# Product operators and polarisation transfer from protons to silicon-29

A scalar coupling between two kinds of nuclear spin lets a pulse sequence turn the thermal polarisation of one kind into a signal of the other. We build an operator basis in which pulses and couplings act as plane rotations. With it we derive the gain of the INEPT sequence (insensitive nuclei enhanced by polarisation transfer) and evaluate that gain for a model of $^{29}$Si in tetramethylsilane.

## 1. Premises and conventions

The system consists of $n$ spins $I_1,\dots,I_n$ of one kind and one spin $S$ of another, each of spin 1/2. There are $N=n+1$ spins, and the state space has dimension $2^N$. Spin operators are dimensionless, and Hamiltonians are energies divided by $\hbar$. A spin with gyromagnetic ratio $\gamma$ has the magnetic moment $\gamma\hbar\mathbf I$, where $\gamma$ may have either sign. The total spin of the first kind has the components $F_\alpha=\sum_k I_{k\alpha}$, with $\alpha=x,y,z$.

The state is a density operator $\rho$, and the mean of an observable $A$ is $\langle A\rangle=\mathrm{Tr}(\rho A)$. By the Liouville–von Neumann equation, a constant Hamiltonian $H$ acting for a time $t$ takes $\rho$ to $U\rho U^\dagger$, with $U=e^{-iHt}$. We write $A\to UAU^\dagger$ for this map. It is linear, and since $UABU^\dagger=(UAU^\dagger)(UBU^\dagger)$, a product may be transformed factor by factor.

**Premise 1: free evolution.** A static field $B_0$ along $z$ gives the Larmor frequencies $\omega_I=-\gamma_IB_0$ and $\omega_S=-\gamma_SB_0$. All $I$ spins share one Larmor frequency and one coupling $2\pi J\,\mathbf I_k\cdot\mathbf S$ to $S$, with $J>0$ in hertz. Each kind is viewed in a frame rotating about $z$ at its own transmitter frequency, which leaves the offsets $\Omega_I$ and $\Omega_S$. We take $|\omega_I-\omega_S|\gg2\pi J$ and keep the $zz$ part of the coupling (the secular approximation):

$$H=\Omega_IF_z+\Omega_SS_z+2\pi J\,F_zS_z. \tag{1}$$

**Premise 2: pulses.** A pulse is an instantaneous rotation of one kind of spin. The symbol $\theta_\alpha(I)$ stands for $U=e^{-i\theta F_\alpha}$, and $\theta_\alpha(S)$ for $U=e^{-i\theta S_\alpha}$. The label names the axis of a right-handed rotation, whatever the sign of $\gamma$.

**Premise 3: no relaxation.** The evolution is unitary from the first pulse to the start of acquisition.

**Premise 4: initial state.** Each scan starts from thermal equilibrium in the Zeeman energy at temperature $T$, so that $\rho\propto\exp(b_IF_z+b_SS_z)$. We take $|b_I|,|b_S|\ll1$ and work to first order in them. The spin operators are traceless, so the normalisation is $2^{-N}$ to this order:

$$\rho=2^{-N}(\mathbf 1+\sigma),\qquad \sigma_0=b_IF_z+b_SS_z,\qquad b_{I,S}=\frac{\hbar\gamma_{I,S}B_0}{k_BT}. \tag{2}$$

The identity $\mathbf 1$ is unchanged by any $U$, so it suffices to follow the deviation $\sigma$ from its initial value $\sigma_0$.

**Premise 5: detection.** The signal is proportional to $\langle S_x+iS_y\rangle$. During acquisition the $I$ spins are ideally decoupled, meaning that $J$ is set to zero in Eq. (1). The $S$ spin then gives one line, whose amplitude is this mean value at the start of acquisition.

## 2. The product operator basis

For one spin 1/2, the operators $p_\alpha=2I_\alpha$ are the Pauli matrices. They obey

$$p_\alpha^2=\mathbf 1,\qquad p_xp_y=-p_yp_x=ip_z, \tag{3}$$

and the relations obtained by cyclic permutation of $x,y,z$. Hence $[I_x,I_y]=iI_z$ and $I_\alpha^2=\tfrac14\mathbf 1$. Add $p_0=\mathbf 1$ as a fourth matrix. The product of two different members of this set is a multiple of a traceless Pauli matrix, and each square is the $2\times2$ identity. Therefore $\mathrm{Tr}(p_\mu p_\nu)=2\delta_{\mu\nu}$ for $\mu,\nu=0,x,y,z$.

For $N$ spins, choose one of the four matrices for each spin and form their tensor product $P_r$. There are $4^N$ choices, labelled by $r$. If $q$ of the factors differ from the identity, the **product operator** is

$$B_r=\tfrac12P_r=2^{\,q-1}\prod_{k}I_{k\alpha_k}. \tag{4}$$

The product runs over those $q$ spins, with $S$ counted as one of the $N$. For $q=0$ the operator is $\tfrac12\mathbf 1$.

The trace of a tensor product is the product of the traces of its factors. In $\mathrm{Tr}(P_rP_s)$ each spin thus contributes 2 if its two matrices agree and 0 if they differ. With the factor $\tfrac14$ from Eq. (4),

$$\mathrm{Tr}(B_rB_s)=2^{N-2}\,\delta_{rs}. \tag{5}$$

The products are trace-orthogonal, and the prefactor $2^{q-1}$ gives them all the same norm. Orthogonal operators are linearly independent. Their number, $4^N$, equals the dimension of the space of $2^N\times2^N$ matrices, so they form a basis:

$$\sigma=\sum_rc_rB_r,\qquad c_r=2^{2-N}\,\mathrm{Tr}(B_r\sigma).$$

For two spins the sixteen members are $\tfrac12\mathbf 1$, the three $I_\alpha$, the three $S_\beta$ and the nine $2I_\alpha S_\beta$.

Orthogonality also tells us what is detected. Let $c_x$ and $c_y$ be the coefficients of the one-spin operators $S_x$ and $S_y$ in $\sigma$. Equations (2) and (5) give

$$\langle S_x+iS_y\rangle=\tfrac14\,s,\qquad s=c_x+ic_y. \tag{6}$$

A product that contains an $I$ operator contributes nothing to $s$. To predict the signal we therefore need two coefficients out of $4^N$.

## 3. The rotation rule

Operators of different spins commute. By Eq. (3), two of the four matrices of one spin either commute or anticommute. Exchanging the order of two product operators thus produces one sign for each spin, so two product operators either commute or anticommute as a whole.

Let a product operator $A$ evolve under $U=e^{-i\theta B}$, where $B$ is another product operator. If they commute, $A$ is unchanged. To treat the other case, note that $(2B)^2=\mathbf 1$. The even and odd terms of the exponential series then sum to

$$e^{-i\theta B}=\mathbf 1\cos\frac\theta2-2iB\sin\frac\theta2. \tag{7}$$

If $AB=-BA$, moving $A$ through this expression reverses the sign of $B$, so $Ae^{i\theta B}=e^{-i\theta B}A$. It follows that

$$e^{-i\theta B}Ae^{i\theta B}=e^{-2i\theta B}A=A\cos\theta-2iBA\sin\theta .$$

For anticommuting operators $2BA=[B,A]$, and we obtain the rotation rule

$$A\to A\cos\theta+C\sin\theta,\qquad C=-i[B,A]. \tag{8}$$

The operator $C=-2iBA$ also anticommutes with $B$, and $-i[B,C]=-4B^2A=-A$. Hence $C\to C\cos\theta-A\sin\theta$. The pair $A,C$ turns through the angle $\theta$ in its own plane.

### Pulses

The components $I_{k\alpha}$ of different spins commute, so a pulse rotates each spin separately. Equation (8) with $B=I_x$ or $B=I_y$ gives

$$\begin{aligned}
90^\circ_x&:\quad I_z\to-I_y, & I_y&\to I_z,\\
90^\circ_{\pm y}&:\quad I_z\to\pm I_x, & I_x&\to\mp I_z,\\
180^\circ_x&:\quad I_y\to-I_y, & I_z&\to-I_z.
\end{aligned} \tag{9}$$

The component along the pulse axis is unchanged, and the same rules hold for $S$.

As the reference experiment we take a single $90^\circ_y(S)$ pulse applied to $\sigma_0$. It turns $b_SS_z$ into $b_SS_x$, so direct excitation gives $s_{\mathrm{dir}}=b_S$.

### Coupling

For one pair of spins, the coupling propagator is $e^{-i2\pi JtI_zS_z}$. This has the form required by Eq. (8), with $B=2I_zS_z$ and $\theta=\pi Jt$. The two commutators needed are

$$-i[2I_zS_z,I_x]=2I_yS_z,\qquad -i[2I_zS_z,I_y]=-2I_xS_z .$$

Each defines a plane of rotation, and so

$$\begin{aligned}
I_x&\to I_x\cos\pi Jt+2I_yS_z\sin\pi Jt,\\
2I_yS_z&\to2I_yS_z\cos\pi Jt-I_x\sin\pi Jt,\\
I_y&\to I_y\cos\pi Jt-2I_xS_z\sin\pi Jt,\\
2I_xS_z&\to2I_xS_z\cos\pi Jt+I_y\sin\pi Jt.
\end{aligned} \tag{10}$$

The coupling is symmetric in the two spins, so these rules also hold with $I$ and $S$ exchanged. The operators $I_z$ and $S_z$ commute with the coupling and are unchanged.

To interpret Eq. (10), replace $2S_z$ by its eigenvalues $\pm1$. The first rule becomes $I_x\to I_x\cos\pi Jt\pm I_y\sin\pi Jt$, which describes two lines displaced by $\pm J/2$ in frequency. In $I_x$ the magnetisations of the two lines are parallel, and the term is called **in-phase**. In $2I_yS_z$ they are opposed, and the term is called **antiphase**. At $t=1/(2J)$ the conversion from in-phase to antiphase is complete.

## 4. Removing the offsets

Define an **echo block** of total length $t$ as a delay $t/2$, simultaneous $180^\circ_x$ pulses on both kinds of spin, and a second delay $t/2$. The pulses have the propagator $R=e^{-i\pi(F_x+S_x)}$. By Eq. (9) they reverse both $F_z$ and $S_z$, which leaves the product $F_zS_z$ unchanged:

$$H'=RHR^\dagger=-\Omega_IF_z-\Omega_SS_z+2\pi J\,F_zS_z .$$

Now $Re^{-iHt/2}=e^{-iH't/2}R$. The Hamiltonians $H$ and $H'$ commute, because both are built from $z$ components, so their exponents add:

$$e^{-iHt/2}\,R\,e^{-iHt/2}=e^{-i(H+H')t/2}R=e^{-i2\pi JtF_zS_z}\,R. \tag{11}$$

The offsets have cancelled. An echo block is equivalent to the two $180^\circ$ pulses followed by evolution under the coupling alone for the whole time $t$.

The coupling propagator in Eq. (11) is a product of $n$ commuting factors $e^{-i2\pi JtI_{kz}S_z}$. We may apply Eq. (10) once for each factor, in any order.

Isotropic couplings among the $I$ spins would leave these results unchanged. A scalar product $\mathbf I_k\cdot\mathbf I_l$ is invariant under a common rotation of both spins, so it commutes with every component of $\mathbf F$, as well as with $\mathbf S$. It therefore commutes with $H$, with the pulses and with $\sigma_0$, and its propagator cancels from $U\sigma_0U^\dagger$.

## 5. The INEPT transfer

The transfer takes three steps, starting from $\sigma_0=b_IF_z+b_SS_z$.

**Step 1: a $90^\circ_x(I)$ pulse.** By Eq. (9),

$$\sigma_1=-b_IF_y+b_SS_z .$$

**Step 2: an echo block of length $t$.** The operator $R$ reverses both terms, giving $b_IF_y-b_SS_z$. Each $I_{ky}$ then evolves under its own coupling to $S$ and commutes with the other $n-1$ factors. The third rule of Eq. (10), summed over $k$, gives

$$\sigma_2=b_I\left(F_y\cos\pi Jt-2F_xS_z\sin\pi Jt\right)-b_SS_z .$$

**Step 3: simultaneous $90^\circ_{\pm y}(I)$ and $90^\circ_x(S)$ pulses.** These leave $F_y$ unchanged and take $F_x\to\mp F_z$ and $S_z\to-S_y$. Transforming the product factor by factor,

$$\sigma_3^\pm=b_IF_y\cos\pi Jt\mp b_I\,2F_zS_y\sin\pi Jt+b_SS_y. \tag{12}$$

The middle term carries the transfer. It is transverse in $S$, yet its coefficient is the thermal factor $b_I$ of the other kind of spin.

This term changes sign with the phase of the last $I$ pulse, and the other two do not. We record one scan with each phase and take half the difference. Since all later evolution is linear, this is equivalent to starting from

$$\sigma_{\mathrm{tr}}=\tfrac12\left(\sigma_3^+-\sigma_3^-\right)=-b_I\,2F_zS_y\sin\pi Jt. \tag{13}$$

### The lines of the transferred signal

Let $M=-n/2,\dots,n/2$ be the eigenvalue of $F_z$. By Eq. (1), in the subspace with a given $M$ the $S$ spin precesses at $\Omega_S+2\pi JM$. With the coupling active, its spectrum therefore has $n+1$ lines spaced by $J$. A state with eigenvalue $M$ has $n/2+M$ of the $I$ spins up, so the fraction of $I$ states that belongs to line $M$ is

$$w_M=2^{-n}\binom{n}{n/2+M}.$$

Taking the trace in Eq. (6) one subspace at a time splits $s$ into line amplitudes. For direct excitation and for Eq. (13) they are

$$s_M^{\mathrm{dir}}=b_Sw_M,\qquad s_M^{\mathrm{tr}}=-2iM\,b_Iw_M\sin\pi Jt. \tag{14}$$

The factor $-i$ is a phase common to all lines. For a single pair, $n=1$, we have $2M=\pm1$. At $t=1/(2J)$ the two lines then have opposite signs, and each differs in magnitude from the directly excited line by the modulus of

$$\frac{b_I}{b_S}=\frac{\gamma_I}{\gamma_S}.$$

This is the INEPT gain. The field and the temperature have cancelled.

For any $n$ the weights obey $w_{-M}=w_M$, so the transferred amplitudes sum to zero. Decoupling at this point would merge the lines and give no signal. A further period of coupling is needed to bring them into phase.

## 6. Refocusing in an $I_nS$ system

**Step 4: an echo block of length $\Delta$**, followed by decoupled acquisition. From here on write $\theta=\pi J\Delta$.

The operator $R$ reverses both factors of $F_zS_y$ and so leaves Eq. (13) unchanged. That state is a sum of $n$ terms $2I_{kz}S_y$. Take one of them and apply its own coupling first. The second rule of Eq. (10), with $I$ and $S$ exchanged, gives

$$2I_{kz}S_y\to2I_{kz}S_y\cos\theta-S_x\sin\theta .$$

The remaining factors of the propagator do not act on spin $k$. The first term therefore keeps its $I_{kz}$ and, by Eq. (6), contributes no signal. The second term evolves under the coupling to each other spin $l$:

$$S_x\to S_x\cos\theta+2I_{lz}S_y\sin\theta .$$

A term that has acquired $I_{lz}$ keeps it, because the factor for spin $l$ is applied once. The coefficient of the one-spin operator $S_x$ is thus multiplied by $\cos\theta$ for each of the $n-1$ other spins:

$$2I_{kz}S_y\to-S_x\sin\theta\cos^{n-1}\theta+(\text{products containing }I\text{ operators}).$$

All $n$ values of $k$ contribute equally. The minus sign here cancels the one in Eq. (13), and the signal is

$$s=b_I\sin(\pi Jt)\,f_n(\theta),\qquad f_n(\theta)=n\sin\theta\cos^{n-1}\theta. \tag{15}$$

Dividing by $s_{\mathrm{dir}}=b_S$ gives the gain of refocused INEPT under Premises 1 to 5:

$$\boxed{\;\eta=\frac{\gamma_I}{\gamma_S}\,\sin(\pi Jt)\;n\sin(\pi J\Delta)\cos^{n-1}(\pi J\Delta)\;} \tag{16}$$

The factor $n$ counts the source spins. The factor $\sin\pi J\Delta$ is the refocusing by the spin that supplied the polarisation, and each cosine is the dephasing by one of the others.

### A second route through the line amplitudes

During step 4, line $M$ acquires the phase factor $e^{2iM\theta}$. The binomial theorem gives

$$\sum_Mw_Me^{2iM\theta}=\left(\frac{e^{i\theta}+e^{-i\theta}}{2}\right)^n=\cos^n\theta .$$

The amplitudes in Eq. (14) carry the extra factor $-2iM$, which is produced by applying $-d/d\theta$ to this sum. The cosine parts cancel between $M$ and $-M$, leaving

$$\sum_Mw_M\,2M\sin2M\theta=-\frac{d}{d\theta}\cos^n\theta=f_n(\theta), \tag{17}$$

in agreement with Eq. (15).

## 7. The best delays

The two delays enter Eq. (16) through separate factors and can be optimised separately. The first factor reaches its first maximum at $t=1/(2J)$, whatever the value of $n$.

The modulus of $f_n$ has period $\pi$ and is symmetric about $\pi/2$, so it suffices to search $0\le\theta\le\pi/2$. For $n=1$ the function is $\sin\theta$, with its maximum of 1 at $\Delta=1/(2J)$. For $n\ge2$ it vanishes at both ends of the interval and is positive between them. Its derivative is

$$f_n'(\theta)=n\cos^{n-2}\theta\left[\cos^2\theta-(n-1)\sin^2\theta\right]=n\cos^{n-2}\theta\left(1-n\sin^2\theta\right).$$

This has one zero inside the interval, at $\sin^2\theta=1/n$, which must be the maximum. There $\cos^2\theta=1-1/n$, so

$$\Delta_{\mathrm{opt}}=\frac{1}{\pi J}\arcsin\frac1{\sqrt n},\qquad f_n^{\max}=\sqrt n\left(1-\frac1n\right)^{(n-1)/2}, \tag{18}$$

and the gain at the best delays is $\eta_{\mathrm{opt}}=(\gamma_I/\gamma_S)f_n^{\max}$.

For $n=2$ the maximum is 1, at $\Delta=1/(4J)$, and for $n=3$ it is $2/\sqrt3$. As $n$ grows, $f_n^{\max}/\sqrt n$ tends to $e^{-1/2}$. The gain from many source spins thus grows as the square root of their number.

To convert the gain into a number of scans, suppose that the noise is independent from scan to scan and has the same variance in both experiments. Adding $m$ scans, with alternating signs in the case of INEPT, multiplies the signal by $m$ and the noise amplitude by $\sqrt m$. Direct excitation then needs $\eta^2$ times as many scans as INEPT to reach the same signal-to-noise ratio.

## 8. Numerical illustration: a model of $^{29}$Si in tetramethylsilane

We pattern the model on tetramethylsilane, Si(CH$_3$)$_4$. A $^{29}$Si nucleus plays the part of $S$, and the $n$ = 12 protons of the formula are the $I$ spins. The model takes each as a spin 1/2 and all proton–silicon couplings as equal. Its assumed parameters are $\gamma_I/2\pi$ = 42.5 MHz/T, $\gamma_S/2\pi$ = −8.5 MHz/T and $J$ = 6.5 Hz. The results below belong to this model. The conditions are $B_0$ = 10 T and $T$ = 300 K.

**Premises.** The Larmor frequencies have the magnitudes 425 MHz and 85 MHz, and the ratio $2\pi J/|\omega_I-\omega_S|$ is 1.27 × 10⁻⁸. Equation (2) gives $b_I$ = 6.80 × 10⁻⁵ and $b_S$ = −1.36 × 10⁻⁵. The inequalities in Premises 1 and 4 are therefore met.

**Delays.** The first echo block has the length $t=1/(2J)$ = 76.9 ms. By Eq. (18), the best refocusing angle is 0.293 rad, so the second block has the length $\Delta_{\mathrm{opt}}$ = 14.3 ms. The $180^\circ$ pulses stand at the midpoint of each block.

**Gain.** The ratio $\gamma_I/\gamma_S$ is −5, and the refocusing factor is $f_{12}^{\max}$ = 2.15. Summing the thirteen lines in Eq. (17) gives the same factor, 2.15. The gain is $\eta_{\mathrm{opt}}$ = −10.7. Its negative sign comes from the opposite signs of the two assumed gyromagnetic ratios: with the pulse phases chosen here, the line is inverted relative to the reference. The transverse silicon polarisation $2\langle S_x\rangle=s/2$ is −6.80 × 10⁻⁶ after direct excitation and 7.30 × 10⁻⁵ after the transfer.

With $t$ held at $1/(2J)$, Eq. (16) gives the following dependence on the refocusing delay.

| Choice of delay | $\Delta$ (ms) | $f_{12}$ | $\eta$ |
|---|---|---|---|
| Below the optimum | 5 | 1.15 | −5.77 |
| Below the optimum | 10 | 1.93 | −9.66 |
| Optimum for twelve protons | 14.3 | 2.15 | −10.7 |
| Above the optimum | 25 | 1.31 | −6.54 |
| Optimum for two protons, $1/(4J)$ | 38.5 | 0.188 | −0.938 |
| Optimum for one proton, $1/(2J)$ | 76.9 | 0 | 0 |

The delay must match the number of coupled protons. The value that is best for two protons gives a weaker signal in this model than direct excitation, and the value that is best for one proton gives none.

The peak of the gain narrows and moves to shorter delays as the number of protons grows. The curves show $|\eta|$ from Eq. (16) against $\Delta$ for one, two, three and twelve protons, with $J$ = 6.5 Hz, $\gamma_I/\gamma_S$ = −5 and $t=1/(2J)$ held fixed. For one or two protons the maximum is just $|\gamma_I/\gamma_S|$, while the curve for twelve reaches 10.7 at 14.3 ms and has fallen below the level of direct excitation, $|\eta|=1$, by 38.5 ms.

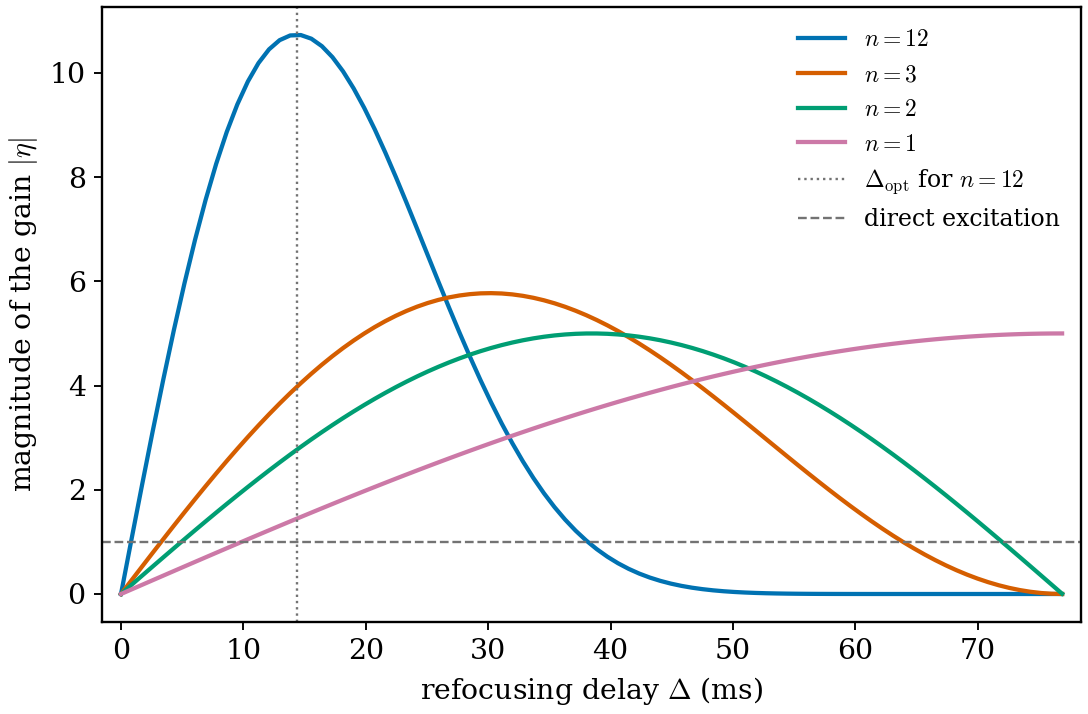

**Tolerance.** Keep both delays at their best values for the assumed $J$, and let the coupling differ from that value by 20 percent. Equation (16) then gives 91.0 percent of the best gain for the lower coupling and 91.5 percent for the higher one.

**Scans.** With the delays matched to the coupling, the model's silicon line is 10.7 times as strong as the directly excited line. Direct excitation needs 115 times as many scans to reach the same signal-to-noise ratio.